Dear colleague,

Take one SiH₂ unit on H-terminated Si(100) and model it as two equivalent Morse bonds, leaving out the bend, the substrate and the neighbouring units.

## Problem

With energies written as wavenumbers, the Hamiltonian is

$$H=\sum_{i=1,2}\left[\omega\left(v_i+\tfrac12\right)+x\left(v_i+\tfrac12\right)^2\right]+\lambda\left(a_1^\dagger a_2+a_2^\dagger a_1\right).\tag{1}$$

Here $v_i$ counts the quanta in bond $i$, and the anharmonicity $x$ is negative. The ladder operators are taken to act on the Morse states with harmonic matrix elements, $a_i|v_i\rangle=\sqrt{v_i}\,|v_i-1\rangle$, so $H$ conserves the polyad number $N=v_1+v_2$.

The assumed parameters are $\omega=2160\ \mathrm{cm^{-1}}$, $x=-35\ \mathrm{cm^{-1}}$ and $\lambda=-15\ \mathrm{cm^{-1}}$, and every number below belongs to this model. Its Morse levels are bound for $v_i+\tfrac12<\omega/(2|x|)=30.9$, which covers the polyads $N\le4$ that we need.

(a) Find the condition for local-mode tori, on which one bond keeps more action than the other.

(b) Find the first polyad that holds a quantised local-mode torus. Compare the semiclassical energy of the lowest torus with the eigenvalues of (1) for $N=2,3,4$.

(c) Put (1) into normal-mode form, and give its constants and the wavenumbers of the levels with $N=1$ and $2$ above the ground state.

## (a) The bifurcation

Measure actions in units of $\hbar$ and replace $v_i+\tfrac12$ by $J_i$ and $a_i$ by $\sqrt{J_i}\,e^{-i\theta_i}$. Define

$$I=J_1+J_2=N+1,\qquad D=J_1-J_2=v_1-v_2,\qquad \phi=\theta_1-\theta_2 .$$

Since $J_1\,d\theta_1+J_2\,d\theta_2=I\,d(\theta_1+\theta_2)/2+(D/2)\,d\phi$, the momentum conjugate to $\phi$ is $D/2$. With $J_1^2+J_2^2=(I^2+D^2)/2$ and $2\sqrt{J_1J_2}=\sqrt{I^2-D^2}$, you obtain

$$H=\omega I+\frac x2\left(I^2+D^2\right)+\lambda\sqrt{I^2-D^2}\,\cos\phi .\tag{2}$$

The angle $(\theta_1+\theta_2)/2$ is absent, so $I$ is conserved and the system is integrable. Each closed curve of constant energy in $(D,\phi)$, together with that angle, makes a torus.

Let $\varepsilon=H-\omega I-xI^2/2$ be the energy within the polyad, and map the motion onto the unit sphere by

$$Z=D/I,\qquad X=\sqrt{1-Z^2}\cos\phi,\qquad Y=\sqrt{1-Z^2}\sin\phi .$$

Put $\kappa=\lambda/(xI)$, which is positive for our parameters. For the opposite sign of $\lambda$, the shift $\phi\to\phi+\pi$ restores this case, so in general $\kappa=|\lambda/x|/I$. Eliminating $Z^2=1-X^2-Y^2$ gives

$$\varepsilon=xI^2\left(\tfrac12Z^2+\kappa X\right)=\frac{xI^2}{2}\left(1+\kappa^2-R^2\right),\qquad R^2=(X-\kappa)^2+Y^2 .\tag{3}$$

Seen along the $Z$ axis, each orbit therefore lies on a circle of radius $R$ centred at $(\kappa,0)$. If the circle crosses the rim of the unit disc, $D$ changes sign there and the bonds exchange their excess action: this is a normal-mode torus. If $\kappa+R<1$, the circle lies inside the disc and is the projection of two mirror-image orbits, one with $D>0$ and one with $D<0$. Such circles exist if and only if $\kappa<1$, so the condition for local-mode tori is

$$\boxed{(N+1)\,|x|>|\lambda|}\tag{4}$$

To see the bifurcation, expand (3) to second order about the symmetric stretch, $X=1$:

$$\varepsilon\simeq\lambda I+\frac{xI^2}{2}\left[(1-\kappa)Z^2-\kappa Y^2\right].$$

As $\kappa$ falls through 1, this extremum becomes a saddle. Two new extrema, the stable local modes with $R=0$, branch off it at $D=\pm\sqrt{I^2-\lambda^2/x^2}$. The separatrix through the saddle has $R=1-\kappa$ and energy $\varepsilon_s=\lambda I$.

For our unit the threshold is $I=|\lambda/x|=0.429$. This is below the zero-point value $I=1$, so every polyad has local-mode tori. For $N=2$ the local modes sit at $D=\pm2.97$, and removing them would take $|\lambda|\ge3|x|=105\ \mathrm{cm^{-1}}$.

## (b) Quantised tori

The Einstein–Brillouin–Keller (EBK) conditions for a local-mode torus are $I=N+1$ and $A=n+\tfrac12$, with $n=0,1,\dots$ Here $2\pi A$ is the area that the orbit encloses around its local mode, measured with $d(D/2)\,d\phi$. This measure is $I/2$ times the area element of the unit sphere.

Write that element as $dX\,d\psi$, where $\psi$ is the angle about the $X$ axis and $\tan\psi=Y/Z$. On the orbit, $Y^2=R^2-(X-\kappa)^2$ and $Z^2=1-R^2+\kappa^2-2\kappa X$. At each $X$ the enclosed region extends symmetrically about $\psi=0$, so

$$A=\frac{I}{2\pi}\int_{\kappa-R}^{\kappa+R}\arctan\sqrt{\frac{R^2-(X-\kappa)^2}{1-R^2+\kappa^2-2\kappa X}}\;dX .\tag{5}$$

The enclosed regions are nested, so $A$ grows with $R$ up to its separatrix value $A_s$. On the separatrix, $Y^2=(1-X)(1+X-2\kappa)$ and $Z^2=2\kappa(1-X)$, whence $1+X=2\kappa\sec^2\psi$. Integration by parts up to $\psi_0=\arccos\sqrt\kappa$ gives

$$A_s=\frac{I\kappa}{\pi}\Big[\psi\sec^2\psi-\tan\psi\Big]_0^{\psi_0}=\frac I\pi\left[\arccos\sqrt\kappa-\sqrt{\kappa(1-\kappa)}\right].\tag{6}$$

A mirror pair of quantised local-mode tori exists for each $n$ with $n+\tfrac12<A_s$:

| $N$ | $\kappa$ | $A_s$ | Quantised pairs |
|---|---|---|---|
| 0 | 0.429 | 0.115 | 0 |
| 1 | 0.214 | 0.432 | 0 |
| 2 | 0.143 | 0.796 | 1 |
| 3 | 0.107 | 1.182 | 1 |
| 4 | 0.086 | 1.582 | 2 |

Although (4) holds from $N=0$, the first polyad with enough area for a quantised local-mode torus is $N=2$.

The separatrix area $A_s$ of (6) is plotted against $I=N+1$, treated as continuous, for $x=-35\ \mathrm{cm^{-1}}$ and $\lambda=-15\ \mathrm{cm^{-1}}$, with points at the five polyads of the table. It grows from zero at the bifurcation, $I=0.429$, but passes the value $\tfrac12$ needed for the first quantised pair only between $N=1$ and $N=2$. It passes $\tfrac32$, which admits the second pair, just before $N=4$.

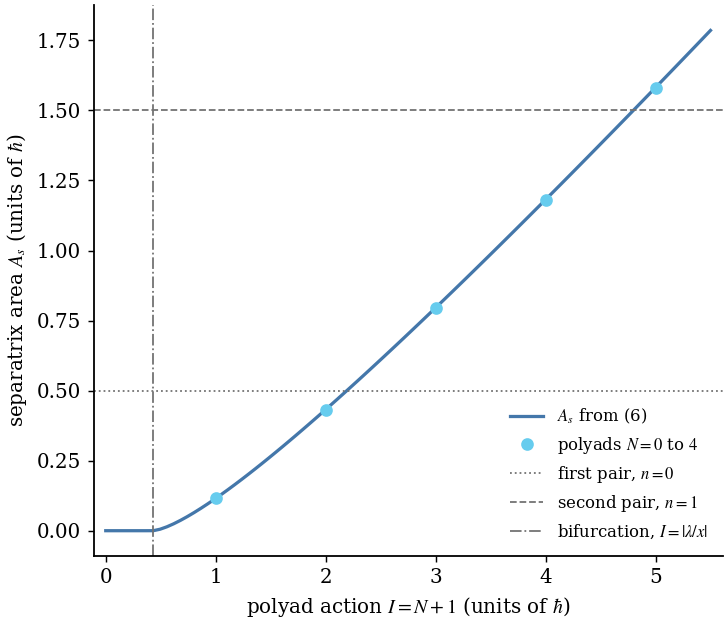

For the energy, solve $A=\tfrac12$ for $R$ with (5) and insert the root in (3). For the quantum comparison, use the basis $|v_1,v_2\rangle=|N-j,j\rangle$ with $j=0,\dots,N$. By (1), the matrix of $\varepsilon$ has diagonal elements $(x/2)(N-2j)^2$ and elements $\lambda\sqrt{(j+1)(N-j)}$ between $j$ and $j+1$. Its two lowest eigenvalues are $\varepsilon_a$ and $\varepsilon_b$, and all energies in the table are in $\mathrm{cm^{-1}}$:

| $N$ | $R$ | $\varepsilon_{\rm EBK}$ | $\varepsilon_a$ | $\varepsilon_b$ | $\varepsilon_b-\varepsilon_a$ | $\varepsilon_s$ |
|---|---|---|---|---|---|---|
| 2 | 0.736 | -75.29 | -81.10 | -70.00 | 11.10 | -45.0 |
| 3 | 0.658 | -161.98 | -163.33 | -161.38 | 1.95 | -60.0 |
| 4 | 0.598 | -284.12 | -284.39 | -284.20 | 0.19 | -75.0 |

In all three polyads both levels lie below $\varepsilon_s$, on the local-mode side. The two mirror tori share one EBK energy, which lies within $1\ \mathrm{cm^{-1}}$ of the mean of the quantum doublet. The doublet splitting shrinks at each step from $N=2$ to $N=4$.

## (c) Normal-mode form

Label the symmetric stretch 1 and the antisymmetric stretch 3, and set $b_{1,3}=(a_1\pm a_2)/\sqrt2$ and $n_k=b_k^\dagger b_k$. As operators,

$$a_1^\dagger a_2+a_2^\dagger a_1=n_1-n_3,\qquad I=\left(n_1+\tfrac12\right)+\left(n_3+\tfrac12\right),\qquad D=b_1^\dagger b_3+b_3^\dagger b_1 .$$

The cross terms in the square of $D$ are $n_1(n_3+1)+n_3(n_1+1)$, so

$$D^2=2\left(n_1+\tfrac12\right)\left(n_3+\tfrac12\right)-\tfrac12+b_1^{\dagger2}b_3^2+b_3^{\dagger2}b_1^2 .$$

The anharmonic part of (1) is $(x/2)(I^2+D^2)$ as an operator too. Define the normal-mode constants, including the Darling–Dennison constant $K_{1133}$, by

$$H=\sum_{k=1,3}\left[\omega_k\left(n_k+\tfrac12\right)+x_{kk}\left(n_k+\tfrac12\right)^2\right]+x_{13}\left(n_1+\tfrac12\right)\left(n_3+\tfrac12\right)+\frac{K_{1133}}{4}\left(b_1^{\dagger2}b_3^2+b_3^{\dagger2}b_1^2\right)-\frac x4 .\tag{7}$$

The $I^2$ term contributes $x/2$ to each $x_{kk}$ and $x$ to $x_{13}$. The $D^2$ term contributes another $x$ to $x_{13}$, the value $x/2$ to $K_{1133}/4$, and the constant. Hence $\omega_{1,3}=\omega\pm\lambda$, and the $x$–$K$ relations are

$$\boxed{x_{11}=x_{33}=\frac{x_{13}}4=\frac{K_{1133}}4=\frac x2}\tag{8}$$

No condition on $\lambda/x$ entered, so (8) holds on both sides of the bifurcation. Our parameters give $\omega_1=2145\ \mathrm{cm^{-1}}$, $\omega_3=2175\ \mathrm{cm^{-1}}$, $x_{11}=x_{33}=-17.5\ \mathrm{cm^{-1}}$ and $x_{13}=K_{1133}=-70.0\ \mathrm{cm^{-1}}$.

Subtracting the ground-state energy $\omega+x/2$, you find the fundamentals

$$\nu_1=\omega+2x+\lambda=2075.0\ \mathrm{cm^{-1}},\qquad \nu_3=\omega+2x-\lambda=2105.0\ \mathrm{cm^{-1}}.$$

For $N=2$, the state $(n_1,n_3)=(1,1)$ is uncoupled and lies at

$$\nu_{13}=2\omega+6x=4110.0\ \mathrm{cm^{-1}}.$$

The states $(2,0)$ and $(0,2)$ have diagonal wavenumbers $2\omega+5x\pm2\lambda$ and are coupled by $K_{1133}/2=x$. They mix to give

$$\nu_\pm=2\omega+5x\pm\sqrt{x^2+4\lambda^2},$$

that is, $\nu_-=4098.9\ \mathrm{cm^{-1}}$ and $\nu_+=4191.1\ \mathrm{cm^{-1}}$. The levels $\nu_-$ and $\nu_{13}$, which are $11.10\ \mathrm{cm^{-1}}$ apart, form the local-mode doublet of part (b).

Finally, $\nu_1-\nu_3=2\lambda$ and $\nu_{13}-\nu_1-\nu_3=2x$. For a unit described by (1), you can therefore test (4) with three line positions: polyad $N$ has local-mode tori when

$$(N+1)\,|\nu_{13}-\nu_1-\nu_3|>|\nu_1-\nu_3| .$$